Uniform field across the atom: magnetic-dipole emission of the H 21 cm line

Result examined (SI units)
A₀ = μ₀ω³n³μ_B²S/(3πħc³g_u) = C n³ν̃³S/g_u
C = 8π²μ₀μ_B²/(3ħ) = 2.697 × 10⁻¹¹ cm³ s⁻¹
ω: angular frequency; ν̃ = ω/(2πc): vacuum wavenumber; g_u: upper-level degeneracy; S: squared matrix elements of (L + 2S)/ħ, summed over components and over the sublevels of both levels.

Assumption: the emitted wave has the same phase everywhere in the atom, e^(−ik·r) = 1.

Premises kept
- Nonrelativistic 1s electron, fixed point proton at r = 0, electron g-factor 2, nuclear moment dropped.
- Upper level F = 1, lower level F = 0, same orbital.
- Host: uniform, lossless, nonmagnetic, dispersionless, index n. Its modes are plane waves with k = nω/c, also inside the atom. ω and the orbital do not depend on n.

1. Where it enters
Spin coupling: V = −m·B(r), m = −μ_B σ.
Mode in volume 𝒱: B = b(β a e^(ik·r) + h.c.), with β a real unit vector ⊥ k.
Half of the zero-point energy ħω/2 is magnetic: b²𝒱/(2μ₀) = ħω/4, so b² = μ₀ħω/(2𝒱).
The matrix element for emission factors into spin and orbital parts:
⟨l|V|u⟩ = μ_B b ⟨F=0|σ·β|F=1,M⟩ f(k), f(k) = ∫|ψ₁ₛ|² e^(−ik·r) d³r.
The assumption sets f = 1.
The orbital coupling A·p does not act on spin. The two spin states are orthogonal, so it contributes zero for any k.

2. Rate with f kept
Modes per unit ω and solid angle, for each polarisation: 𝒱n³ω²/(8π³c³).
Sum over polarisations and directions: ∫(|m|² − |k̂·m|²)dΩ = (8π/3)|m|², where m now denotes the transition moment.
Since |ψ₁ₛ|² is spherical, f depends on k = |k| and leaves the angular integral. The golden rule gives
A = (2π/ħ²) · 𝒱n³ω²/(8π³c³) · μ₀ħω/(2𝒱) · (8π/3)|m|² · f² = A₀f².
Averaged over M, |m|² = μ_B²S/g_u. Here L = 0 and 2S/ħ = σ; the spin sum gives S = 3, and g_u = 3, so S/g_u = 1.

3. First correction
With |ψ₁ₛ|² = e^(−2r/a₀)/(πa₀³):
f = (4/a₀³) ∫₀^∞ r² e^(−2r/a₀) sin(kr)/(kr) dr = (1 + k²a₀²/4)⁻².
Hence
A = A₀(1 + k²a₀²/4)⁻⁴ = A₀[1 − (ka₀)² + …].
The phase varies across the electron cloud, the contributions interfere, and the rate falls.

The full phase factor (1 + k²a₀²/4)⁻⁴ is compared with the first correction 1 − (ka₀)² and the uniform-field value 1, as A/A₀ against ka₀ for the 1s orbital. All three meet at small ka₀; further out the full rate drops below the uniform-field value, while the first correction overstates the drop. The hyperfine line in vacuum, with ka₀ = 1.58 × 10⁻⁹, sits at the far left, where the three cannot be told apart.

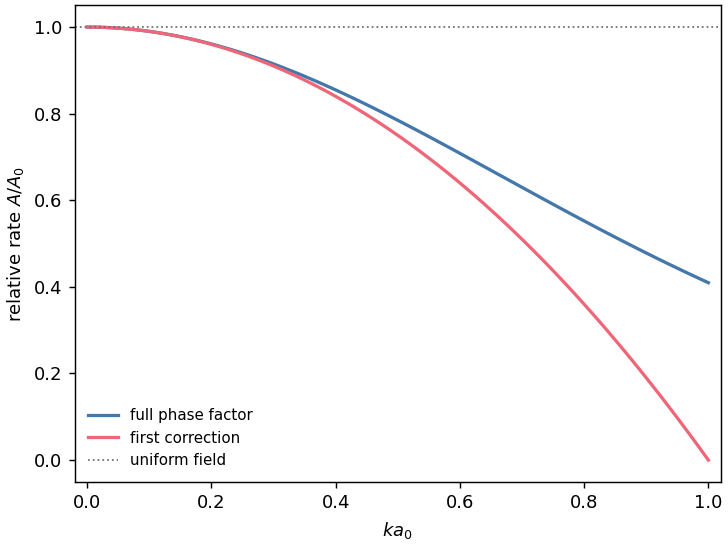

4. Size for the hyperfine line
Vacuum, n = 1, given λ = 21 cm, k = 2π/λ:
- uniform-field rate: A₀ = 2.91 × 10⁻¹⁵ s⁻¹
- fractional decrease: (2πa₀/λ)² = 2.51 × 10⁻¹⁸
- absolute decrease: 7.30 × 10⁻³³ s⁻¹

5. Effect on the n³ law
Because k = nω/c, the correction itself grows as n²:
A ∝ n³[1 − n²(ωa₀/c)² + …].
Local exponent: d ln A/d ln n = 3 − 2(ka₀)² + …
For this line at n = 1 the exponent lies below 3 by 5.01 × 10⁻¹⁸.